\section*{Notes on the limiting forms of scanning electrochemical approach curves}

\paragraph{``For $L\to 0$ \dots''}
A disc electrode of radius $a$ faces a flat substrate at distance $d$. The disc is set flush in an insulating sheath of outer radius $r_g$. Write $L=d/a$ and $\mathrm{RG}=r_g/a>1$. The two limiting forms are
\begin{equation}
\frac{I}{I_\infty}\sim\frac{\pi}{4L}\quad\text{(regenerating substrate)},\qquad
\frac{I}{I_\infty}\sim\frac{\pi L}{2\ln \mathrm{RG}}\quad\text{(insulating substrate)},
\label{claim}
\end{equation}
with $I_\infty=4nFDc^*a$. The sign $\sim$ means that the ratio of the two sides tends to 1 as $L\to0$ at fixed $\mathrm{RG}$. The notes below prove both forms by enclosing the current between two bounds that close on each other.

\paragraph{``The tip current is limited by diffusion.''}
The reaction at the disc is $2\mathrm{H}^++2e^-\to\mathrm{H}_2$, so $n=1$ electron is taken up per $\mathrm{H}^+$. The current $I$ is counted as a positive magnitude. The premises are these:
\begin{itemize}
\item The state is steady and the liquid is at rest.
\item An inert salt in excess suppresses the electric field in the solution, so that $\mathrm{H}^+$ moves by diffusion alone, with a constant coefficient $D$.
\item There is no reaction within the solution, and the $\mathrm{H}_2$ stays dissolved.
\item The disc consumes each $\mathrm{H}^+$ that reaches it, so the concentration $c$ of $\mathrm{H}^+$ vanishes there.
\item The tip body is a cylinder of radius $r_g$ behind the flat tip face. Its surface, apart from the disc, passes no flux.
\item A distant surface $\Sigma$ closes the solution. On it $c=c^*$, and no $\mathrm{H}_2$ is present.
\end{itemize}
Use cylindrical coordinates with $z=0$ on the tip face and $z=d$ on the substrate. Fick's laws then give $\nabla^2c=0$ and
\begin{equation}
I=nFDc^*G,\qquad G=\int_{\rm disc}\frac{\partial}{\partial z}\!\left(\frac{c}{c^*}\right)dA .
\label{G}
\end{equation}
The quantity $G$ is a length fixed by the geometry and by the type of substrate. The whole problem is to find $G$.

\paragraph{``The disc has $I_\infty=4nFDc^*a$.''}
This current belongs to a disc in an unlimited insulating plane, with no substrate present. Introduce oblate coordinates $\xi\ge0$, $0\le\eta\le1$ by
\begin{equation}
r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta .
\end{equation}
For axial symmetry Laplace's equation becomes
\begin{equation}
\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial c}{\partial\xi}\right]
+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial c}{\partial\eta}\right]=0 .
\end{equation}
A function of $\xi$ alone must have $(1+\xi^2)\,dc/d\xi$ constant. The disc is $\xi=0$, where $c=0$, and infinity is $\xi\to\infty$, where $c\to c^*$. Hence
\begin{equation}
\frac{c}{c^*}=\frac{2}{\pi}\arctan\xi .
\end{equation}
The insulating plane outside the disc is $\eta=0$. There the normal derivative is proportional to $\partial c/\partial\eta$, which is zero, so the last boundary condition holds as well.

Close to the disc, $\xi=z/(a\eta)$ to first order in $z$, with $a\eta=\sqrt{a^2-r^2}$. The gradient on the disc is therefore
\begin{equation}
\left.\frac{\partial}{\partial z}\frac{c}{c^*}\right|_{z=0}=\frac{2}{\pi\sqrt{a^2-r^2}} .
\end{equation}
It diverges at the rim, but its integral is finite:
\begin{equation}
G_\infty=\int_0^a\frac{2}{\pi\sqrt{a^2-r^2}}\,2\pi r\,dr=4a .
\end{equation}
This proves $I_\infty=4nFDc^*a$. With a finite sheath the same expression is kept as the unit of current, by convention. In every case below,
\begin{equation}
\frac{I}{I_\infty}=\frac{G}{4a} .
\label{norm}
\end{equation}

\paragraph{``The substrate regenerates the ion.''}
Let the substrate be Pt, held at a potential where, by premise, each $\mathrm{H}_2$ molecule that arrives is oxidised back to $2\mathrm{H}^+$. The condition imposed there is that the $\mathrm{H}_2$ concentration $c_2$ vanishes. What does this say about $c$, when $\mathrm{H}_2$ has its own diffusion coefficient $D_2$? Consider
\begin{equation}
u=Dc+2D_2c_2 .
\end{equation}
Both concentrations are harmonic, so $u$ is harmonic. Let $\partial_n$ be the derivative along the normal that points out of the solution. At the disc and at the substrate, two $\mathrm{H}^+$ are exchanged for one $\mathrm{H}_2$, which makes $D\,\partial_nc+2D_2\,\partial_nc_2=0$. On the insulating surfaces both terms vanish. Thus $\partial_nu=0$ on every surface but $\Sigma$, where $u=Dc^*$. Green's first identity yields
\begin{equation}
\int|\nabla u|^2dV=\oint(u-Dc^*)\,\partial_nu\,dS=0 ,
\end{equation}
so $u=Dc^*$ throughout the solution. Setting $c_2=0$ at the substrate gives
\begin{equation}
c=c^*\quad\text{at the regenerating substrate.}
\end{equation}
The coefficient $D_2$ has dropped out of the problem for $c$, and so out of the steady tip current.

\paragraph{``The current follows from a minimum principle.''}
Both substrates lead to the same kind of problem. A harmonic function $\varphi$ equals 1 on a surface $S_1$ and 0 on a surface $S_0$, and $\partial_n\varphi=0$ on the rest of the boundary.
\begin{itemize}
\item Regenerating substrate: $\varphi=1-c/c^*$. Here $S_1$ is the disc, and $S_0$ is the substrate together with $\Sigma$.
\item Insulating substrate: $\varphi=c/c^*$. Here $S_1$ is $\Sigma$, and $S_0$ is the disc.
\end{itemize}
The solution meant is the one for which $\int|\nabla\varphi|^2dV$ is finite. By Green's identity,
\begin{equation}
\int|\nabla\varphi|^2dV=\oint\varphi\,\partial_n\varphi\,dS=\int_{S_1}\partial_n\varphi\,dS=G .
\label{energy}
\end{equation}
In the first case the last step is the definition of $G$, because $\partial_n=-\partial_z$ on the disc. In the second case it uses the balance of flux: what enters through $\Sigma$ leaves at the disc.

\emph{Bound from above.} Let $\varphi_t$ be a continuous, piecewise smooth trial function with the right values on $S_1$ and $S_0$. The difference $\chi=\varphi_t-\varphi$ vanishes on both, so $\int\nabla\varphi\cdot\nabla\chi\,dV=\oint\chi\,\partial_n\varphi\,dS=0$. Hence
\begin{equation}
\int|\nabla\varphi_t|^2dV=G+\int|\nabla\chi|^2dV\ge G .
\label{dirichlet}
\end{equation}

\emph{Bound from below.} Let $\mathbf j$ be a trial flow without divergence, which crosses no insulating surface and carries a total $Q$ between $S_1$ and $S_0$. It may be pieced together from several regions if its normal component is continuous at the joints. Then $|\int\mathbf j\cdot\nabla\varphi\,dV|=|\oint\varphi\,\mathbf j\cdot\mathbf n\,dS|=Q$, and the Cauchy--Schwarz inequality gives
\begin{equation}
G\ge\frac{Q^2}{\int|\mathbf j|^2dV} .
\label{thomson}
\end{equation}

\paragraph{``Positive feedback: the gap acts as a flat layer.''}
The flat-layer picture puts a uniform gradient $c^*/d$ over the area $\pi a^2$, which gives $G=\pi a^2/d$. What needs proof is that the rim cannot spoil this.

From below: on each vertical line under the disc, $\varphi$ falls from 1 to 0 over the length $d$. By Cauchy--Schwarz, $\int_0^d(\partial_z\varphi)^2dz\ge1/d$. Integrating over the disc area and dropping all other contributions to (\ref{energy}) leaves
\begin{equation}
G\ge\frac{\pi a^2}{d} .
\end{equation}

From above: take $\varphi_t=(1-z/d)\,g(r)$ in the gap and $\varphi_t=0$ elsewhere. Let $g=1$ for $r<a$, let $g=1-(r-a)/d$ for $a<r<a+d$, and let $g=0$ beyond. This is continuous and meets the boundary values if the ramp fits under the sheath, that is, if $d\le r_g-a$. Since $\int_0^d(1-z/d)^2dz=d/3$, the ramp adds
\begin{equation}
2\pi\int_a^{a+d}\left[\frac{g^2}{d}+\frac{d}{3}\,g'^2\right]r\,dr
=2\pi\left(\frac{2a}{3}+\frac d4\right)
\end{equation}
to the contribution $\pi a^2/d$ of the region under the disc. Division by $4a$ gives, for $L\le\mathrm{RG}-1$,
\begin{equation}
\boxed{\;\frac{\pi}{4L}\le\frac{I}{I_\infty}\le\frac{\pi}{4L}\left(1+\frac{4L}{3}+\frac{L^2}{2}\right)\;}
\label{posbounds}
\end{equation}
The bracket tends to 1 as $L\to0$, which proves the first form in (\ref{claim}). The sheath radius does not enter the leading term, because both bounds in (\ref{posbounds}) have the leading term $\pi/(4L)$, which is free of $\mathrm{RG}$.

\paragraph{``Negative feedback: radial diffusion through the gap.''}
Now let an insulating film cover the substrate, so that $\partial c/\partial z=0$ at $z=d$. Then $\mathrm{H}^+$ has to enter from the side. Put $w=c/c^*$, and let $\bar w(r)$ be its mean over the height of the gap. For $a<r<r_g$ both walls are insulating, so the term $\partial^2w/\partial z^2$ integrates to zero across the gap. Laplace's equation reduces to
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\bar w}{dr}\right)=0 .
\end{equation}
This holds for any gap height, since no term was neglected. The quantity $r\,d\bar w/dr$ is constant, and its value follows from the balance of flux. All that crosses the cylinder of area $2\pi rd$ ends on the disc, so
\begin{equation}
2\pi rd\,\frac{d\bar w}{dr}=G .
\end{equation}
Integration from $a$ to $r_g$ gives
\begin{equation}
G=\frac{2\pi d}{\ln\mathrm{RG}}\left[\bar w(r_g)-\bar w(a)\right] .
\label{radial}
\end{equation}
The maximum principle confines $w$ to the range from 0 to 1, so the square bracket is at most 1. With (\ref{norm}),
\begin{equation}
\frac{I}{I_\infty}\le\frac{\pi L}{2\ln\mathrm{RG}} .
\label{negupper}
\end{equation}
The limiting form is thus an upper bound at every $L$.

\paragraph{``Take bulk concentration at the sheath's edge and zero at the disc's edge.''}
These two values would make the square bracket in (\ref{radial}) equal to 1. Neither is a boundary condition of the problem, so both have to be earned. A trial flow in (\ref{thomson}) does it. It carries $Q$ inwards in three stages, for $d<a$.

\emph{Under the sheath}, $a<r<r_g$. Let the flow be radial and uniform over the height, $j_r=-Q/(2\pi rd)$. Its contribution is
\begin{equation}
\int|\mathbf j|^2dV=\frac{Q^2}{2\pi d}\int_a^{r_g}\frac{dr}{r}=\frac{Q^2}{2\pi d}\ln\mathrm{RG} .
\end{equation}

\emph{Under the disc.} Let the flow end on the outermost ring of width $d$. With $q(r)=(r-a+d)/d$ for $a-d<r<a$, take
\begin{equation}
j_r=-\frac{Q\,q}{2\pi rd},\qquad j_z=-\frac{Q\,q'}{2\pi r}\left(1-\frac zd\right).
\end{equation}
This flow has no divergence, does not cross the substrate, and matches the sheath region at $r=a$, where $q=1$. Further in, the flow is zero, which matches because $q(a-d)=0$. Integration over the height and the inequality $1/r\le1/(a-d)$ give
\begin{equation}
\int|\mathbf j|^2dV=\frac{Q^2}{2\pi}\int_{a-d}^{a}\left[\frac{q^2}{d}+\frac d3q'^2\right]\frac{dr}{r}
\le\frac{Q^2}{2\pi}\,\frac{2}{3(a-d)} .
\end{equation}

\emph{Outside the gap}, $r>r_g$. Let $y=d-z$ be the height above the substrate. Let the flow fill the region $0<y<H(r)$, where $H=d+r-r_g$, with
\begin{equation}
j_r=-\frac{Q}{2\pi rH},\qquad j_y=\frac yH\,j_r .
\end{equation}
It has no divergence, and it runs along the surface $y=H$ without crossing it. At $r=r_g$ the height $H$ equals $d$, so it joins the flow under the sheath. Since $\int_0^H(1+y^2/H^2)\,dy=4H/3$, extending the radial integral to infinity gives an upper bound on this part, wherever $\Sigma$ lies:
\begin{equation}
\int|\mathbf j|^2dV\le\frac{Q^2}{2\pi}\,\frac43\int_{r_g}^\infty\frac{dr}{r(d+r-r_g)}
=\frac{Q^2}{2\pi}\,\frac{4\ln(r_g/d)}{3(r_g-d)} .
\end{equation}

Add the three parts, insert them in (\ref{thomson}) and divide by $4a$. Together with (\ref{negupper}) this gives, for $L<1$,
\begin{equation}
\boxed{\;\frac{\pi L}{2(\ln\mathrm{RG}+\varepsilon)}\le\frac I{I_\infty}\le\frac{\pi L}{2\ln\mathrm{RG}}\;},
\qquad
\varepsilon=\frac{2L}{3(1-L)}+\frac{4L\ln(\mathrm{RG}/L)}{3(\mathrm{RG}-L)} .
\label{negbounds}
\end{equation}
As $L\to0$ at fixed $\mathrm{RG}$, both $L$ and $L\ln(1/L)$ vanish, and so does $\varepsilon$. This proves the second form in (\ref{claim}). By (\ref{radial}), the difference $\bar w(r_g)-\bar w(a)$ then tends to 1. As both means lie between 0 and 1, $\bar w(r_g)\to1$ and $\bar w(a)\to0$. The two edge values are therefore consequences of the limit.

\paragraph{``Small $L$'': small compared with what?}
For the regenerating substrate, (\ref{posbounds}) shows that $L\ll1$ suffices, given that $L\le\mathrm{RG}-1$. For the insulator, (\ref{negbounds}) shows that $\varepsilon\ll\ln\mathrm{RG}$ suffices. A thin sheath, with $\mathrm{RG}$ close to 1, has a small logarithm and asks for a smaller $L$ to meet this condition.

The bounds (\ref{posbounds}) and (\ref{negbounds}) close on the leading forms as $L\to0$. The figure shows the upper bound for the regenerating substrate and the lower bounds for the insulator at $\mathrm{RG}=$ 10 and $\mathrm{RG}=2$, each divided by its leading form; the other bound is in each case the line at 1. At equal $L$ the lower bound for the thinner sheath lies further below this line.

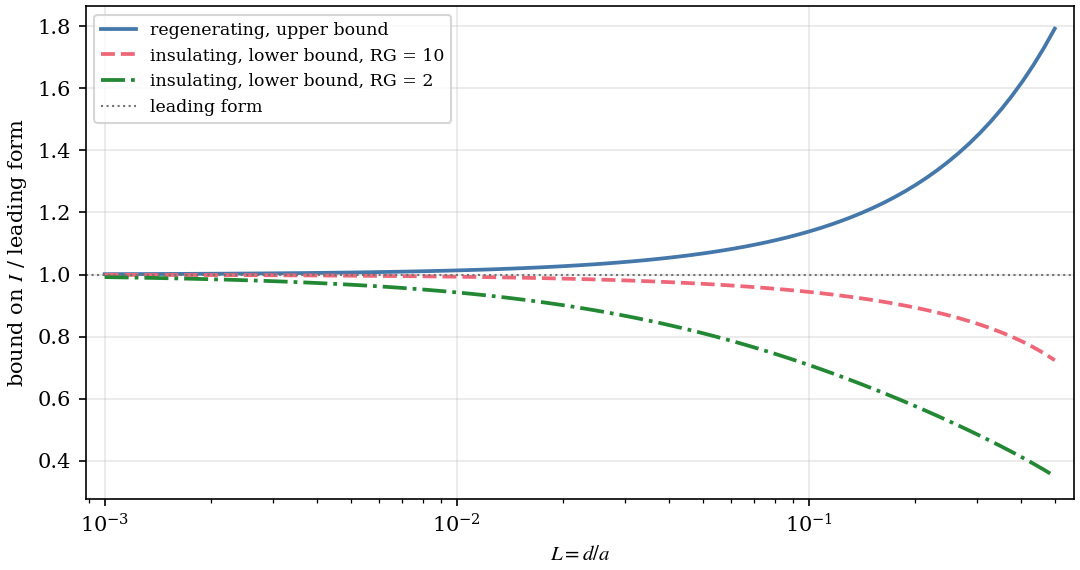

The opposite extreme concerns the order of limits. If $\mathrm{RG}\to\infty$ at fixed $L$, the upper bound (\ref{negupper}) forces $I/I_\infty\to0$. An unlimited sheath facing an unlimited insulator admits no steady current at any finite distance, although the same disc draws $4nFDc^*a$ when no substrate is present. For this reason the sheath radius must be kept in the insulating case.

\paragraph{``The two branches separate as the tip approaches.''}
Written with their units, the leading currents are
\begin{equation}
I_{\rm pos}=\frac{\pi nFDc^*a^2}{d},\qquad I_{\rm neg}=\frac{2\pi nFDc^*d}{\ln\mathrm{RG}},\qquad
\frac{I_{\rm pos}}{I_{\rm neg}}=\frac{\ln\mathrm{RG}}{2L^2} .
\label{ratio}
\end{equation}
Halving the distance doubles the first, halves the second and raises their ratio fourfold. The ratio is free of $n$, $D$ and $c^*$.

\paragraph{``For example'': $\mathrm{H}^+$ reduction over Pt.}
Take a dilute acid with $c^*=$ 1 mol/m$^3$ of $\mathrm{H}^+$ and an excess of inert salt. The disc has $a=$ 5000 nm and $\mathrm{RG}=$ 10, and it stands at $d=$ 100 nm, so that $L=$ 0.0200. The diffusion coefficient of $\mathrm{H}^+$ is an assumed parameter of the model, $D=$ 9 × 10⁻⁵ cm$^2$/s. One substrate is a bare Pt film that oxidises all arriving $\mathrm{H}_2$. The other is a Pt film covered throughout by an insulating oxide. The unit of current is
\[
I_\infty=4nFDc^*a=\text{1.74 \times 10^{-8} A}.
\]

Over bare Pt, $\pi/(4L)=$ 39.3, and the leading current is 6.82 × 10⁻⁷ A. By (\ref{posbounds}) the current of the model lies between this value and one that is 2.69 percent higher.

Over the oxide, $\pi L/(2\ln\mathrm{RG})=$ 0.0136, and the leading current is 2.37 × 10⁻¹⁰ A. With $\varepsilon=$ 0.0302, the bounds (\ref{negbounds}) place the current of the model between 2.34 × 10⁻¹⁰ A and this value.

The ratio of the two leading currents is 2880, in agreement with $\ln\mathrm{RG}/(2L^2)$.